FORCED OSCILLATOR NOTES: CO STRUCK BY H₂

PROBLEM

An H₂ molecule runs head-on into the carbon end of a CO molecule. I want the probabilities of the vibrational transitions in CO. I treat a model collision with these data.

Given:
- masses: m_C = 12 amu, m_O = 15.995 amu, m_H₂ = 2.016 amu
- relative kinetic energy before the collision, in the centre-of-mass frame: E = 1 eV

Assumed parameters of the model:
- vibrational quantum of the oscillator: ħω = 0.27 eV
- range of the exponential repulsion: L = 0.02 nm

Premises:
1. All motion is along one line. H₂ is a structureless particle, and CO does not rotate.
2. CO is a harmonic oscillator with reduced mass m, angular frequency ω and bond extension x.
3. The repulsion is V = A exp(−d/L), where d is the distance from H₂ to the carbon atom, up to a constant that A absorbs.
4. The relative motion is classical and follows the path that belongs to x = 0. The oscillator does not act back on it.
5. V is kept to first order in x.

Find:
(a) the force F(t) on the bond coordinate and its Fourier integral at ω;
(b) the mean number ε of quanta gained, and P(0→n) for n = 0 to 3;
(c) the mean gain and the spread when CO starts in v = 3;
(d) P(v→v+1) for v = 0 to 3, set beside (v+1)ε;
(e) the energy E_w at which ε has dropped to ε_w = 0.01, and the table of (d) at that energy;
(f) the value of ε at the original energy if H₂ strikes the oxygen end with the same L.

SOLUTION

(a) Force and Fourier integral

I start with the masses. The oscillator has

m = m_C m_O/(m_C + m_O) = 6.86 amu = 1.14 × 10⁻²⁶ kg,

and the relative motion of H₂ and CO has

μ = m_H₂(m_C + m_O)/(m_H₂ + m_C + m_O) = 1.88 amu = 3.12 × 10⁻²⁷ kg.

Let R be the distance between the two centres of mass. When the bond stretches by x, the carbon atom moves towards H₂ by λx, with

λ = m_O/(m_C + m_O) = 0.571.

So V(R,x) = A exp[−(R − λx)/L]. To first order in x this is V(R,0) − F x, with

F = −∂V/∂x at x = 0 = −(λ/L) V(R,0).

The minus sign says that the repulsion compresses the bond. The term V(R,0) contains no oscillator operator, so it adds a common phase to the oscillator states and changes no probability.

Now I need V(R,0) as a function of time. Far from CO the relative speed is

u = √(2E/μ) = 10.1 km/s.

I put t = 0 at the turning point and write s = ut/(2L). The path

R(t) = L ln(A/E) + 2L ln cosh s

has the velocity dR/dt = u tanh s and the potential energy A exp(−R/L) = E/cosh² s. The energy is then ½μu² tanh² s + E/cosh² s = E at all times, and the velocity passes through zero at t = 0, so this is the path I want. The force follows:

F(t) = −(λE/L)/cosh²(ut/2L).

Its peak magnitude is λE/L = 4.58 nN. The prefactor A has dropped out, since it sets where the turning point lies and not how V varies in time.

The oscillator responds to the integral

I = ∫ F(t) exp(iωt) dt, taken from −∞ to ∞.

With dt = (2L/u) ds and q = 2ωL/u it becomes

I = −(2λE/u) J, J = ∫ exp(iqs)/cosh² s ds.

For J I close a rectangle in the complex s plane between the real axis and the line Im s = π. On the upper line cosh² s repeats itself and exp(iqs) gains the factor exp(−πq). The vertical sides vanish as they move out to infinity. The contour therefore gives J[1 − exp(−πq)] = 2πi × (residue at s = iπ/2).

Near that pole I set s = iπ/2 + z. Then cosh s = i sinh z, so 1/cosh² s = −1/z² + a constant + …, with no 1/z term. The exponential is exp(−πq/2)(1 + iqz + …). The residue is −iq exp(−πq/2), and

J = 2πq exp(−πq/2)/[1 − exp(−πq)] = πq/sinh(πq/2).

With E = ½μu² the Fourier integral has the magnitude

|I| = 2πλμωL/sinh θ, θ = πωL/u.

Numbers:

ω = ħω/ħ = 4.10 × 10¹⁴ s⁻¹
θ = π × 4.10 × 10¹⁴ s⁻¹ × 2.00 × 10⁻¹¹ m / (1.01 × 10⁴ m/s) = 2.54
2πλμωL = 9.20 × 10⁻²³ kg m/s
sinh θ = 6.33
|I| = 1.45 × 10⁻²³ kg m/s

A check on the form: as θ → 0, θ/sinh θ → 1 and |I| → 2λμu. This is the reversed momentum 2μu times the lever factor λ, as it must be for a blow that ends before the bond can move.

(b) From the force to the probabilities

I write x = √(ħ/2mω)(a + a†) with [a,a†] = 1. The Hamiltonian of the driven oscillator is

H = ħω(a†a + ½) − F(t)√(ħ/2mω)(a + a†).

The Heisenberg equation iħ da/dt = [a,H] gives

da/dt = −iωa + iF(t)/√(2mħω).

Multiplying by exp(iωt) removes the free rotation:

d/dt[a exp(iωt)] = iF(t) exp(iωt)/√(2mħω).

Integration over the whole collision adds a number to the operator:

a → a + β, β = iI/√(2mħω).

Let S be the evolution operator of the collision with the free evolution before and after taken off. The free evolution multiplies each level by a phase, so P(v→n) = |⟨n|S|v⟩|². In terms of S the result reads

S†aS = a + β.

I define

ε = |β|² = |I|²/(2mħω).

Start in v = 0. Since aS = S(a + β) and a|0⟩ = 0, the final state obeys

a S|0⟩ = β S|0⟩.

Let c_n = ⟨n|S|0⟩. The equation says √(n+1) c_(n+1) = β c_n, so c_n = c_0 βⁿ/√(n!). The probabilities add up to 1, which fixes |c_0|² = exp(−ε). Hence

P(0→n) = εⁿ exp(−ε)/n!,

a Poisson distribution with mean ε.

For the present collision

2mħω = 2 × 1.14 × 10⁻²⁶ kg × 4.33 × 10⁻²⁰ J = 9.85 × 10⁻⁴⁶ kg² m²/s²,
ε = (1.45 × 10⁻²³ kg m/s)²/(9.85 × 10⁻⁴⁶ kg² m²/s²) = 0.214.

The units cancel, as they must for a number of quanta.

I get the same value by a second route. Since 2πλμωL = 2λμuθ, the formula can be written

ε = [4λ²μE/(mħω)] (θ/sinh θ)².

The bracket is the value for a sudden blow, 1.33. The factor (θ/sinh θ)² = 0.162 accounts for the finite duration of the push. The product is 0.214.

The transition probabilities from the ground level are

P(0→0) = exp(−ε) = 0.807
P(0→1) = ε exp(−ε) = 0.173
P(0→2) = ε² exp(−ε)/2 = 0.0186
P(0→3) = ε³ exp(−ε)/6 = 0.00133

What remains for n ≥ 4 is 7.43 × 10⁻⁵. Four quanta cost 1.08 eV, more than the energy E brought in. That the model gives these levels any weight at all is a consequence of premise 4, because a prescribed path supplies energy without losing any.

(c) Start in v = 3

The relation S†aS = a + β holds as an operator equation, so it serves any initial level. The number operator after the collision is

S†a†aS = (a† + β*)(a + β) = a†a + βa† + β*a + ε.

In the level v the two middle terms average to zero. The mean final level is v + ε, so the mean gain is ε quanta whatever v was. In energy this is

εħω = |I|²/(2m) = 0.0579 eV,

which is the fraction 0.0579 of E.

The spread does depend on v. The operator that fluctuates is βa† + β*a, and its mean square in the level v is ε⟨v|a†a + aa†|v⟩. The variance of the final level is therefore (2v + 1)ε. For v = 3 the variance is 7ε = 1.50, and the standard deviation is 1.23 quanta. The mean gain is 0.214 quanta, smaller than this spread.

(d) One step up from level v

For this I need S itself. The operator D = exp(βa† − β*a) also satisfies D†aD = a + β. It follows that SD† commutes with a and with a†, so it is a number of modulus 1, and D gives the same probabilities as S.

The commutator of βa† with −β*a is the number ε. The exponential then splits into

D = exp(−ε/2) exp(βa†) exp(−β*a).

The right-hand factor takes |v⟩ down by j levels, and the left-hand one must bring it up by j + 1 to reach v + 1. Using aʲ|v⟩ = √(v!/(v−j)!) |v−j⟩ and the matching expression for ⟨v+1|(a†)ʲ⁺¹, I find

⟨v+1|D|v⟩ = β exp(−ε/2) √(v!(v+1)!) Σ_j (−ε)ʲ/[j!(j+1)!(v−j)!], j = 0 to v.

Since √(v!(v+1)!) = v!√(v+1), squaring gives

P(v→v+1) = (v+1) ε exp(−ε) S_v²,
S_v = Σ_j C(v,j)(−ε)ʲ/(j+1)!,

where C(v,j) is the binomial coefficient. The first sums are S_0 = 1, S_1 = 1 − ε/2 and S_2 = 1 − ε + ε²/6.

The small-ε limit can be read off. Because C(v,j) ≤ vʲ/j!, the sum S_v differs from 1 by at most exp(vε) − 1. When (v+1)ε is small, both S_v and exp(−ε) tend to 1, and

P(v→v+1) → (v+1)ε.

The next term follows from S_v = 1 − vε/2 + …, so that S_v² exp(−ε) = 1 − (v+1)ε + …. The small parameter is thus (v+1)ε. It is not vε, which vanishes for v = 0 at any strength of the push.

With ε = 0.214:

v = 0: P = 0.173, (v+1)ε = 0.214
v = 1: P = 0.276, (v+1)ε = 0.429
v = 2: P = 0.327, (v+1)ε = 0.643
v = 3: P = 0.340, (v+1)ε = 0.858

In the last row the linear form is larger than the full probability by the factor 2.52.

I also want the step down from v = 3. The adjoint of D(β) is D(−β), and the modulus of a matrix element depends on β through ε alone. So P(3→2) = P(2→3) = 0.327. The one-quantum steps from v = 3 contribute P(3→4) − P(3→2) = 0.0134 to the mean gain. The total is ε = 0.214, so steps of two or more quanta supply the remaining 0.201.

In the small-(v+1)ε limit the balance is different. There the steps up and down contribute (v+1)ε − vε = ε, which is the whole mean gain to first order.

(e) The energy at which ε = ε_w

In ε = (2πλμωL)²/(2mħω sinh² θ) the speed enters through θ = πωL/u alone. A larger u means a smaller θ and a larger ε, so there is one speed for each ε. Solving for it,

θ_w = arsinh[2πλμωL/√(2mħω ε_w)] = 4.07,
u_w = πωL/θ_w = 6.33 km/s,
E_w = ½μu_w² = 0.391 eV.

This energy is still above one quantum, 0.27 eV. Going from E to E_w divides the energy by 2.56 and divides ε by 21.4.

The table of (d) at ε_w = 0.01 becomes

v = 0: P = 0.00990, (v+1)ε_w = 0.0100
v = 1: P = 0.0196, (v+1)ε_w = 0.0200
v = 2: P = 0.0291, (v+1)ε_w = 0.0300
v = 3: P = 0.0384, (v+1)ε_w = 0.0400

For v = 3 the full probability is now the fraction 0.961 of the linear form. The expansion in (d) puts this fraction at 1 − 4ε_w = 0.960 to first order.

How weak must the push be before (v+1)ε can stand in for the full probability? The plot shows P(v→v+1) divided by (v+1)ε against ε for v = 0 to 3, a fraction that depends on ε and v alone; the vertical lines mark ε_w and the value of ε at E = 1 eV. All four curves approach 1 at small ε, but they fall away sooner the higher v is, and at the original energy the fraction is 0.807 for v = 0 and only 0.396 for v = 3.

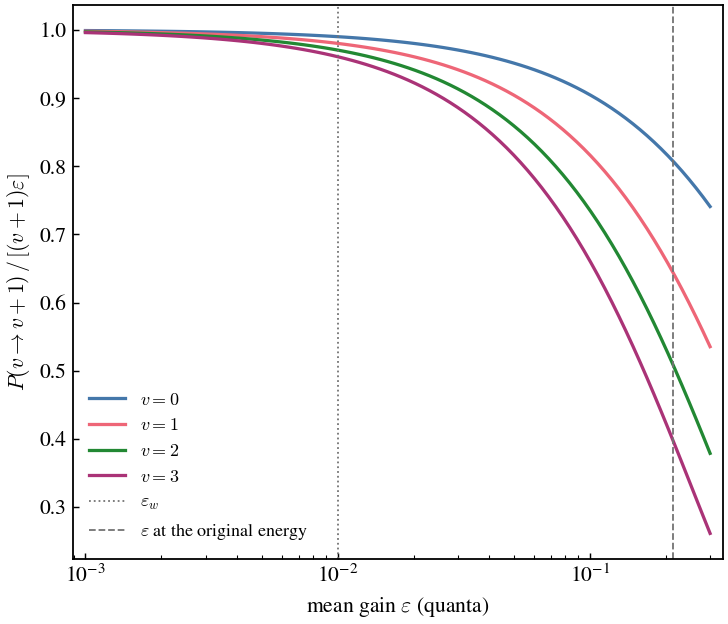

(f) Oxygen end struck

I go back to E = 1 eV. When the bond stretches by x, the oxygen atom moves away from the centre of mass by m_C x/(m_C + m_O). This changes λ and leaves m, μ, u and θ as they were. Since ε is proportional to λ²,

ε(O end) = ε (m_C/m_O)² = 0.214 × 0.563 = 0.121.

The heavier atom sits closer to the centre of mass, so the same push does less work on the bond. The probability of one quantum from the ground level becomes ε exp(−ε) = 0.107, against 0.173 for the carbon end.

RESULTS FOR THE MODEL COLLISION

|I| = 1.45 × 10⁻²³ kg m/s
ε = 0.214 (carbon end), 0.121 (oxygen end)
P(0→0), P(0→1), P(0→2), P(0→3) = 0.807, 0.173, 0.0186, 0.00133 (carbon end)
mean gain = 0.0579 eV from every initial level (carbon end)
E_w = 0.391 eV for ε_w = 0.01 (carbon end)